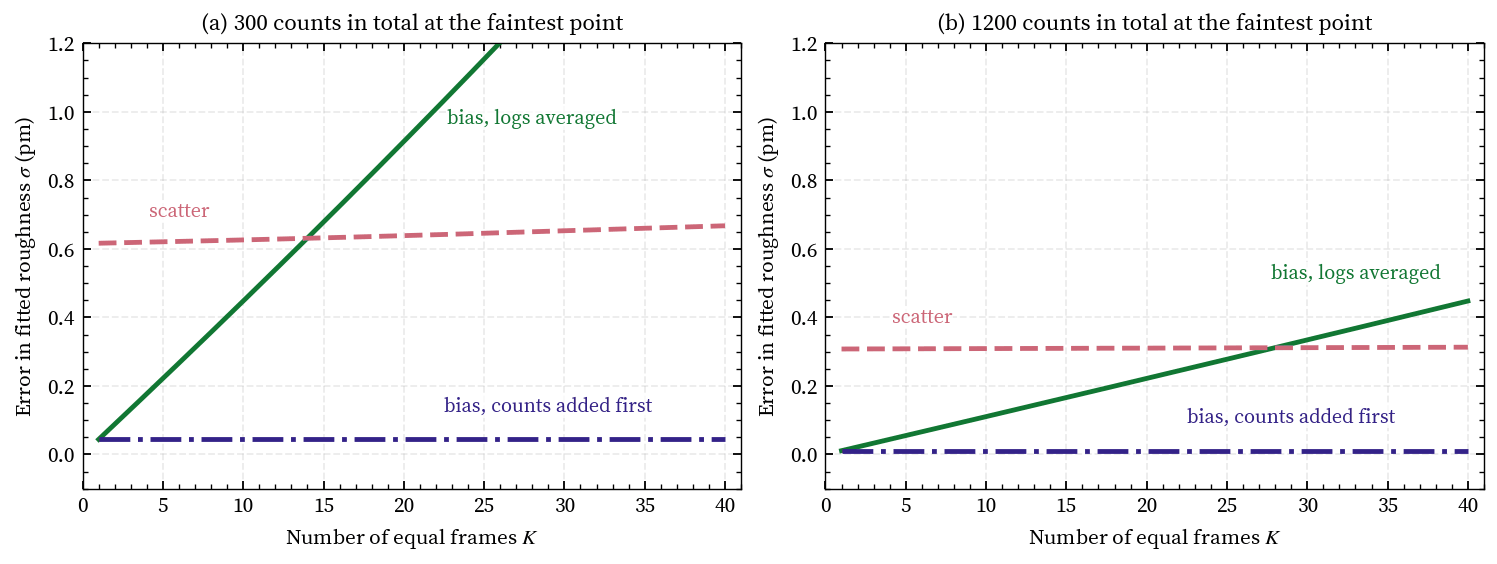

**Figure 1.** Calculated counting errors in the fitted roughness $\sigma$ of a tungsten film (true value 0.50 nm), from unweighted fits to log X-ray reflectivity. A fixed exposure is split into $K$ equal frames. Solid: bias with logarithms averaged; dashed: their scatter (standard deviation); dash-dotted: bias with counts added first. Ideal Poisson counts, zeros discarded, no drift, exact film model.

Splitting an exposure helps reveal drift, but averaging the frames' logarithms limits how finely it can be split. Fewer counts per frame make the mean logarithm read lower at the faint points, so the decay looks too steep and the film too rough. In Fig. 1a, bias overtakes scatter near $K=14$, where each frame expects about $300/14\approx21$ counts at the faintest point. With four times the exposure (Fig. 1b), the crossing moves only to twice that $K$, so each frame there needs twice as many counts. A fixed minimum count per frame therefore cannot hold the bias-to-scatter ratio constant.

To keep bias below half the scatter, choose $K$ no larger than half its value at the crossing: the solid line rises almost in proportion to $K$, while the dashed one barely changes. If counts can be added before taking the logarithm, follow the dash-dotted line instead and let the drift alone set $K$.